# The heat capacity of a metal, with and without electron repulsion

In the simplest picture of a metal, electrons ignore one another and fill a band of energy levels up to the Fermi level. Only those close to that level can take up a little heat, so the electrons' heat capacity at low temperature is proportional to the density of states there. What happens if two electrons on the same atomic site cost an extra energy $U$? The figure shows a model metal with one electron per site on average and no magnetic order, treated in the Gutzwiller approximation, which neglects correlations between sites.

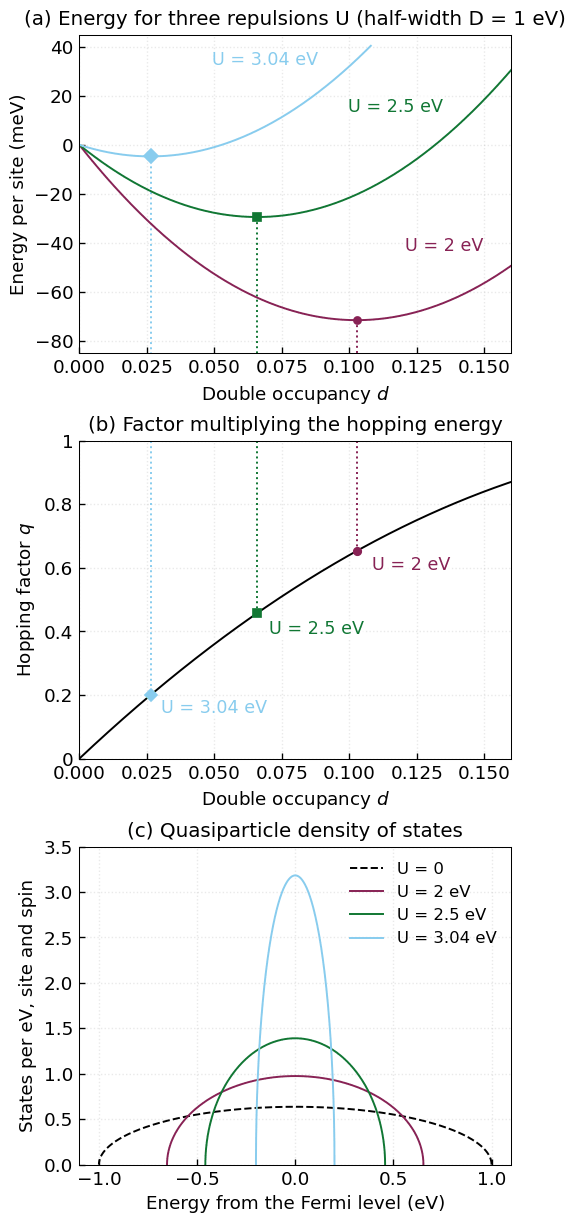

Start with the dashed curve in panel (c), the metal without repulsion. There, the two spins occupy a site independently, like two coin tosses, so a quarter of the sites hold two electrons. With repulsion, the share $d$ of doubly occupied sites settles at the minimum of the energy curve in panel (a). For green, that is near 0.066.

Fewer double occupancies mean less freedom to hop, because an electron moving through a lattice of singly occupied sites must create one. Follow the green marker down to panel (b): the hopping energy is multiplied by about 0.46. In panel (c), the green band ends at about 0.46 eV on either side, where the dashed one ends at 1 eV.

**What carries over.** The levels still form a band, filled up to the Fermi level. They now belong to quasiparticles, electrons whose motion includes the response of the others. The area under each curve is still one state per site and spin, and the heat capacity still grows in proportion to temperature $T$ when $T$ is low.

**What changes.** The same area is squeezed into a narrower band, so the curve must rise in the middle. Electrons that move less easily therefore take up *more* heat per degree.

This gives you a quantity that isn't plotted. For one mole of sites, the standard low-temperature formula for the electrons' heat capacity becomes

$$\frac{C}{T}\approx 4.7\,h\ \ \text{mJ mol}^{-1}\,\text{K}^{-2},$$

where $h$ is the height of the curve at zero energy, read from panel (c); both spins are already counted. The dashed curve, with $h\approx0.64$, gives 3.0. Green, with $h\approx1.4$, gives 6.6.

Now do the light blue metal. You can check your result without using the height: divide 3.0 by the half-width of the light blue band in eV. The two routes should agree within your reading error.

The link between width and height is more dependable here than the labels in eV. A more accurate method for lattices with very many neighbours reaches the light blue metal's enhancement already at $U\approx2.2$ eV.